Worked problem: switching tail of a Si₂H₆ leak injector

Statement

A Si₂H₆ line for silicon epitaxy ends in a capillary that opens into the growth chamber. A volume V lies between the shut-off valve and the capillary. During growth the supply holds V at pressure P₀. At t = 0 the valve closes, and V empties through the capillary.

Given:
• gas temperature T = 300 K
• supply pressure P₀ = 50 kPa
• trapped volume V = 0.5 cm³
• capillary radius a = 0.05 mm, length L = 20 cm
• distance from outlet to wafer, on the axis, d = 20 cm
• molecular mass m = 62.2 amu

Assumed parameters of the model (the results belong to this model):
• gas viscosity η = 10⁻⁵ Pa s, independent of pressure
• probability that an arriving molecule deposits both its Si atoms, s = 0.1, independent of flux; otherwise it deposits none
• atoms per monolayer (ML), nₛ = 7 × 10¹⁴ cm⁻²
• largest inlet Knudsen number at which the viscous law is applied, Kn* = 0.01

Premises:
• The gas is ideal and isothermal. Its pressure P is uniform in V. The walls of the line neither store nor decompose it.
• The capillary flow is laminar and quasi-steady, without inertia or wall slip. The pressure is uniform over each cross-section and is set to zero at the outlet.
• The outlet is a point source with a cosine distribution. Molecules fly straight to the wafer, which faces the source, and arrive at most once.

Convention: the throughput Q is pressure times volume flow, in Pa m³/s. The number of molecules passing per second is Q/(kT), with k the Boltzmann constant.

Find:
(a) the leak law and the steady throughput Q₀;
(b) Q(t) after shut-off, and the time to reach the fraction f = 0.01 of Q₀;
(c) the total gas in the tail, and the comparison with an exponential decay;
(d) the silicon deposited on the axis after shut-off;
(e) the time span over which Kn ≤ Kn*, and the gas held in the capillary;
(f) the volume, or else the capillary radius, that limits the tail deposit to 0.5 ML at unchanged growth rate.

Solution

(a) Leak law

Let z run along the capillary from the inlet, r be the distance from the axis and p(z) the local pressure. The viscous force balances the pressure gradient:

(η/r) d/dr (r du/dr) = dp/dz.

The axial velocity that is regular at r = 0 and vanishes at r = a is

u(r) = −(dp/dz)(a² − r²)/(4η).

Integration with weight 2πr dr gives the volume flow −(πa⁴/(8η)) dp/dz, the Hagen–Poiseuille law. Multiply by p:

Q = −(πa⁴/(8η)) p dp/dz.

In quasi-steady flow Q is the same at every z. Integrate from p = P at z = 0 to p = 0 at z = L:

Q = KP², K = (1/2) πa⁴/(8ηL), p(z) = P√(1 − z/L). (1)

One factor P comes from the driving pressure difference, the other from the gas density. With the data,

K = 6.14 × 10⁻¹³ m³/(Pa s),
Q₀ = KP₀² = 0.00153 Pa m³/s,
Q₀/(kT) = 3.70 × 10¹⁷ molecules per second.

(b) Decay after shut-off

V holds PV/(kT) molecules and loses Q/(kT) per second. At constant T,

V dP/dt = −Q = −KP². (2)

Hence d(1/P)/dt = K/V, and 1/P = 1/P₀ + Kt/V. Solve for P and insert in (1):

P(t) = P₀/(1 + t/τ),
Q(t) = Q₀/(1 + t/τ)², τ = V/(KP₀). (3)

Units: KP₀ is in m³/s, so τ is in s. Here

KP₀ = 0.0307 cm³/s,
τ = (0.5 cm³)/(0.0307 cm³/s) = 16.3 s.

Setting Q = fQ₀ in (3) gives

t₁ = τ(1/√f − 1) = 147 s.

For t ≫ τ, (3) tends to Q = V²/(Kt²). This is a power law, and P₀ has dropped out of it.

(c) Total tail and comparison with an exponential

Integrate (3) from 0 to t:

∫Q dt′ = Q₀τ t/(t + τ). (4)

Since Q₀τ = KP₀² · V/(KP₀) = P₀V, the limit t → ∞ is

total tail = P₀V = 0.0250 Pa m³,

or P₀V/(kT) = 6.04 × 10¹⁸ molecules. The tail delivers as much gas as a further time τ of steady flow. By the first equality in (2), the same total holds for any leak law that empties V.

The logarithmic decay rate follows from (3):

−d(ln Q)/dt = 2/(t + τ).

It falls with time, whereas an exponential has a constant rate. The straight-line plot of (3) is √(Q₀/Q) = 1 + t/τ against t, with slope 1/τ.

For comparison take a linear leak Q = CP with the same V, P₀ and Q₀, so that C = KP₀. Then V dP/dt = −CP gives Q = Q₀ exp(−t/τ), with the same τ and the same total. It reaches fQ₀ at

t = τ ln(1/f) = 75.1 s.

The viscous leak takes 1.95 times as long.

The relative throughput Q/Q₀ is plotted on a logarithmic scale against the time after shut-off for both leaks, with the same τ = 16.3 s. The viscous curve starts twice as steeply, but it flattens and crosses the straight line of the linear leak. It reaches f = 0.01 only at t₁ = 147 s, against 75.1 s for the exponential.

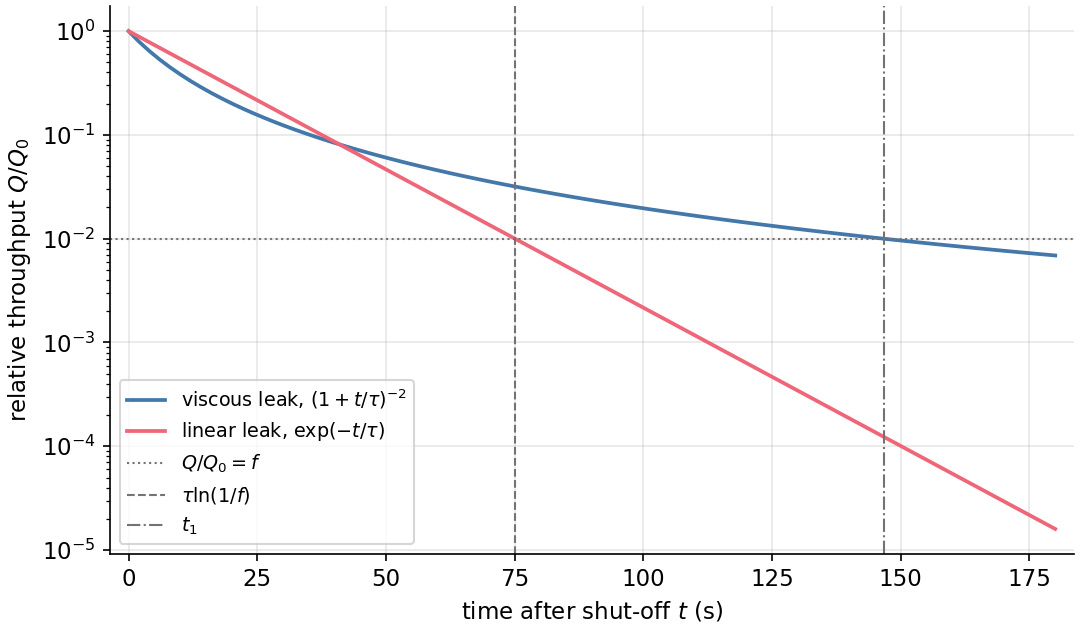

The gas still to come at any moment is PV. As a fraction of P₀V this is √(Q/Q₀) for the viscous leak and Q/Q₀ for the linear leak. At Q = fQ₀ the viscous injector thus still holds 10 % of its tail, the linear one 1.0 %.

(d) Silicon deposited

A cosine source sends the fraction cos θ/π of its molecules into unit solid angle at angle θ from the axis; this integrates to 1 over the hemisphere. The flux on the axis at distance d is therefore

J = Q/(πd²kT), J₀ = 2.95 × 10¹⁴ cm⁻² s⁻¹.

Each molecule carries two Si atoms, so the growth rate in monolayers per unit time is

G = 2sJ/nₛ, G₀ = 0.0842 ML/s.

G is proportional to Q. By (4), the deposit after shut-off is

Θ(t) = Θ∞ t/(t + τ),
Θ∞ = G₀τ = 2sP₀V/(πd²kT nₛ) = 1.37 ML. (5)

Values from (3) and (5):

t = τ = 16.3 s: P = 25 kPa, Q/Q₀ = 0.250, Θ = 0.686 ML
t = 3τ = 48.9 s: P = 12.5 kPa, Q/Q₀ = 0.0625, Θ = 1.03 ML
t = 9τ = 147 s: P = 5 kPa, Q/Q₀ = 0.0100, Θ = 1.24 ML

Half of the tail deposit arrives after the growth rate has dropped to a quarter of G₀.

(e) Range of the premises

Define the mean free path and the Knudsen number at the inlet by

λ = (η/P)√(πkT/(2m)), Kn = λ/(2a).

At P₀, λ₀ = 50.2 nm and Kn₀ = 5.02 × 10⁻⁴. Since λ ∝ 1/P, (3) gives Kn = Kn₀(1 + t/τ). The bound Kn* is reached at

t* = τ(Kn*/Kn₀ − 1) = 308 s.

This is later than t₁, so the times in (b) and (d) lie within the adopted range. By (4), the fraction of the tail delivered up to t* is 1 − Kn₀/Kn* = 95.0 %. The total Θ∞ rests on P₀V and is independent of the leak law after t*.

Equation (2) leaves out the gas inside the capillary. With p(z) from (1), this amounts to

πa² ∫p dz = (2/3)πa²LP,

integrated from 0 to L. Its ratio to PV is constant in time:

ε = (2/3)πa²L/V = 0.00209.

The capillary's store therefore changes at the fraction ε of the rate at which V empties.

(f) Shortening the tail

Unchanged growth rate means unchanged Q₀. Eliminate P₀ = √(Q₀/K):

τ = V/√(KQ₀), P₀V = V√(Q₀/K).

At fixed Q₀ and L, both τ and Θ∞ are proportional to V/a². The deposit must shrink by the factor

x = (1.37 ML)/(0.5 ML) = 2.74.

First way: keep the capillary and P₀, and reduce the volume to

V/x = 0.182 cm³.

Second way: keep V, widen the capillary and lower the supply pressure to

a√x = 0.0828 mm, P₀/x = 18.2 kPa.

In the second case Kn₀ ∝ 1/(P₀a) grows by √x. At Q = fQ₀ the Knudsen number is then 0.00832, still below Kn*.

Either way the time constant becomes τ/x = 5.94 s, and the throughput reaches fQ₀ after 53.4 s. The decay keeps the form Q₀/(1 + t/τ)², with the new time constant in place of τ.